Dear colleague,

Here is the overdrive calculation for a model metal wordline in a $4F^2$ array, set out as a worked problem.

**Problem.** The square cells have pitch $2F$ in both directions, with $F$ = 15 nm. The wordline crosses $N$ = 1024 cells; its metal has width $F$ and height $h$ = 40 nm. Assume a resistivity $\varrho$ = 1.5 × 10⁻⁶ Ω m and a constant capacitance $c$ = 0.1 fF per cell. The line starts at 0 V. An ideal source at $x=0$ applies $V_1$ = 3.5 V until time $T$, then the final level $V$ = 2.5 V. The end $x=L$ is open. Find the $T$ that removes the slowest mode, and the far-end error at $t$ = 6 ns. Compare it with a direct step to $V$.

**Solution.** Let $R$ and $C$ be the total resistance and capacitance, spread uniformly along the line. Inductance and leakage are left out of the model. Ohm's law gives the current $i=-(L/R)\,\partial v/\partial x$, and charge conservation gives $(C/L)\,\partial v/\partial t=-\partial i/\partial x$. Hence

$$\frac{\partial v}{\partial t}=\frac{L^2}{RC}\frac{\partial^2 v}{\partial x^2}.$$

At a constant source level, the deviation from that level vanishes at $x=0$ and has zero slope at $x=L$. Its modes are therefore

$$\phi_n=\sin\frac{n\pi x}{2L},\quad n=1,3,5,\ldots,$$

with decay rates $n^2/\tau$, where $\tau=4RC/\pi^2$.

A uniform deviation of 1 has the coefficients

$$\frac{2}{L}\int_0^L\phi_n\,dx=\frac{4}{n\pi}.$$

During the overdrive, then,

$$v=V_1-V_1\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\phi_n e^{-n^2t/\tau}.$$

At $t=T$ the deviation from the new level $V$ contains the uniform part $V_1-V$. Expand that part too, and let each mode decay. For $t\ge T$,

$$v-V=\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\phi_n\left[(V_1-V)-V_1e^{-n^2T/\tau}\right]e^{-n^2(t-T)/\tau}.$$

The $n=1$ bracket vanishes, and with it that mode at every $x$, when

$$\boxed{T=\frac{4RC}{\pi^2}\ln\frac{V_1}{V_1-V}},\qquad V_1>V>0.$$

With $q=V_1/(V_1-V)>1$, the other brackets become $(V_1-V)(1-q^{1-n^2})$. The $n=3$ bracket is positive, so the slowest remaining mode decays at $9/\tau$, nine times the rate of the removed one.

**Numbers for the model line.**

- Length: $L=2FN$ = 30.7 µm.
- Resistance: $R=\varrho L/(Fh)$ = 76800 Ω.
- Capacitance: $C=Nc$ = 102 fF.
- Slowest time constant: $\tau=4RC/\pi^2$ = 3.19 ns.
- Switching time: $T$ = (3.19 ns) ln[(3.5 V)/(1 V)] = **3.99 ns**.

The requested time lies after the switch, so the second series applies. At $x=L$, $\phi_n=(-1)^{(n-1)/2}$. Summing through $n=13$ gives

$v(L,t)-V$ = **−1.47 mV**.

For a direct step, replace $V_1$ by $V$ in the first series. The same sum at the same time gives

$v(L,t)-V$ = **−485 mV**.

Both far-end voltages are still below $V$, but the overdrive has cut the error to less than a hundredth of its direct-step value.

The far-end voltage $v(L,t)$ is plotted against time for both drives, with $R$ = 76800 Ω, $C$ = 102 fF, $V_1$ = 3.5 V and $V$ = 2.5 V held fixed. With overdrive it is still rising when the source switches at $T$, and it settles at $V$ soon afterwards. The direct step is still visibly short of $V$ at the right edge of the plot.

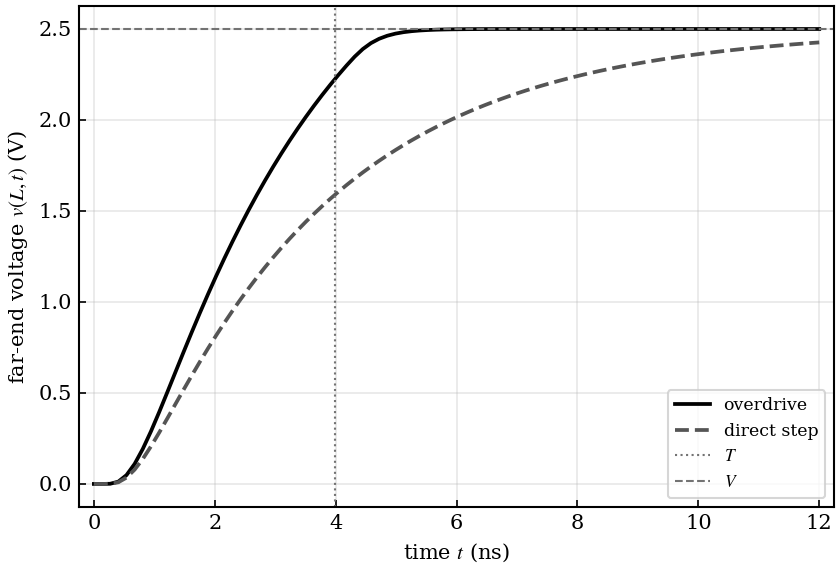

